Shielding depth of a grounded slot: limits and scaling

Model and dimensionless groups

A grounded metal shield line between two embedded cells has a slot of width g and depth L, filled with a uniform, charge-free dielectric of permittivity ε. The aggressor gate closes the mouth at x = 0 and holds it at potential V. The victim gate closes the floor at x = L. The walls at y = 0 and y = g are at zero potential, thin gaps separate them from the gates, and nothing varies along z. The victim is first held at zero potential.

Laplace's equation is linear and contains no ε, so the potential has the form φ = V F(x/g, y/g, L/g). The charge induced on the victim per unit length along z is −C′V, where C′ = εK(λ) and λ = L/g. Thus V sets the scale of φ, ε sets that of C′, and the geometry enters through ratios.

Separation of variables, with the Fourier coefficients V[4/(nπ)] of a constant mouth potential, gives

φ = V (4/π) Σ (1/n) sin(nπy/g) sinh[nπ(L − x)/g] / sinh(nπL/g), n = 1, 3, 5, …

Depth in a deep slot

For L → ∞ the ratio of hyperbolic sines becomes exp(−nπx/g). On the midplane y = g/2 the signs alternate, and the sum is the arctangent series:

φ_mid = V (4/π) arctan[exp(−πx/g)].

Its two regimes follow by expansion:

x ≪ g/π: φ_mid/V = 1 − 2x/g + (π²/3)(x/g)³ + …
x ≫ g/π: φ_mid/V = (4/π) exp(−πx/g) [1 − (1/3) exp(−2πx/g) + …]

At fixed x, the first line is the wide-slot limit and the second the narrow-slot limit. The exponential law therefore belongs to the deep regime and carries the prefactor 4/π. The leading forms 1 − 2x/g and (4/π)exp(−πx/g) have equal slopes where 2exp(−πx/g) = 1. This defines the crossover depth x_c = (g/π) ln 2.

Inverting the closed form gives the depth at which φ_mid = rV:

x_r = (g/π) ln cot(πr/4) = (g/π)[ln(4/(πr)) − π²r²/48 + …] for r ≪ 1.

A tighter target r costs depth logarithmically, whereas a wider slot costs depth in proportion to g.

A floor at finite L ≫ g changes the midplane potential, to leading order, by

δφ = −V (8/π) exp(−2πL/g) sinh(πx/g).

This follows from sinh(a − b)/sinh a = exp(−b) − (coth a − 1) sinh b, with a = πL/g and b = πx/g in the n = 1 term.

Coupling through the slot

Integrating −∂φ/∂x over the floor gives

K(λ) = (8/π) Σ 1/[n sinh(nπλ)], n = 1, 3, 5, …

For λ ≫ 1/π, expanding the hyperbolic sines yields

K = (16/π) exp(−πλ) [1 + (4/3) exp(−2πλ) + …].

For small λ, start instead from the parallel-plate potential V(1 − x/L) and subtract the harmonic function that equals it on the walls and vanishes on the mouth and floor. Its sine coefficients in x are V[2/(mπ)], and its y-dependence is cosh[mπ(y − g/2)/L]/cosh[mπg/(2L)]. Integrating over y and then taking the slope at x = L gives

K = 1/λ − (4/π) Σ (−1)^(m+1) tanh[mπ/(2λ)]/m, m = 1, 2, 3, …

Writing tanh z = 1 − 2/(exp(2z) + 1) and using Σ (−1)^(m+1)/m = ln 2 gives

K = 1/λ − (4 ln 2)/π + (8/π) exp(−π/λ) + …, λ ≪ 1.

The first term is the parallel-plate coupling; the constant is the leading change, in units of εV, that the two grounded walls make in the magnitude of the victim's induced charge per unit length.

The short form 1/λ − (4 ln 2)/π and the deep form (16/π)exp(−πλ) meet at λ_c = 0.633. The crossing is unique: their difference has slope −1/λ² + 16 exp(−πλ), which is negative because 16λ² exp(−πλ) is at most 64/(π²e²) < 1. At λ_c both forms give 0.696, while the full series gives 0.714.

The meeting of the short and deep forms at λ_c is shown by plotting both against λ, together with the full series for K, which depends on no other parameter. The full curve approaches the short form towards small λ and the deep form towards large λ. At λ_c it passes slightly above their crossing.

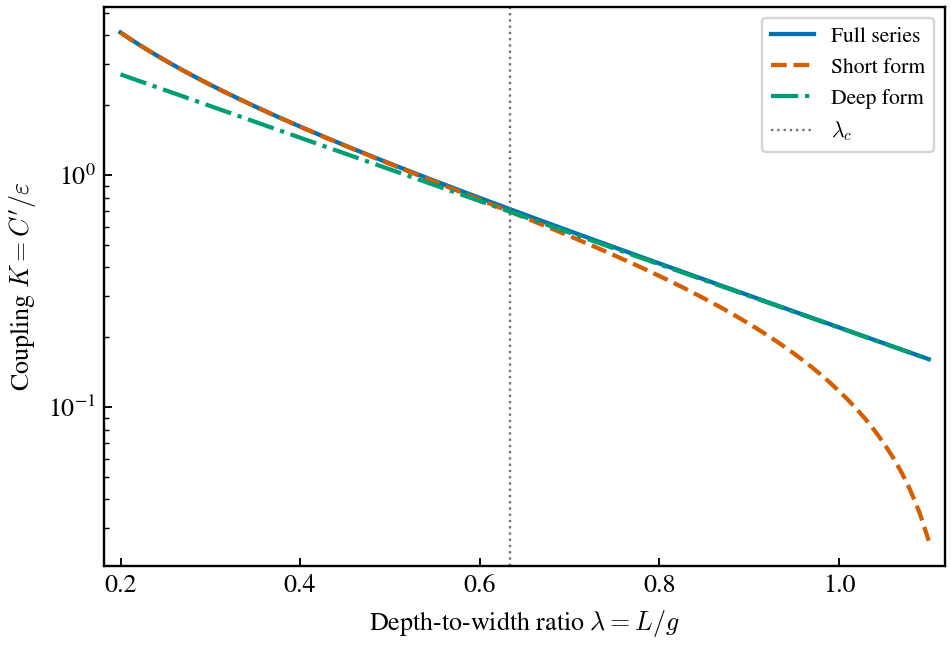

Numbers for the shield line

Now let the victim float at fixed charge. Let its total capacitance per unit length be κε, with an assumed κ = 20 kept the same for both slots below. Charge conservation, κεU − εKV = 0, gives its potential shift U = KV/κ for a mouth step V.

Take L = 120 nm and V = 5 V.

g (nm) | L/g | K | U (mV)
40 | 3 | 4.11 × 10⁻⁴ | 0.103
240 | 0.500 | 1.12 | 281

The narrow slot lies on the deep side of λ_c and the wide slot on the short side. At this L the crossover width is L/λ_c = 189 nm.

For the narrow slot, the decay length g/π is 12.7 nm and x_c is 8.83 nm. The deep-slot formula places φ_mid/V = 0.01 at x_r = 61.7 nm. The floor at L lowers the potential there by a fraction 1.1 × 10⁻⁴.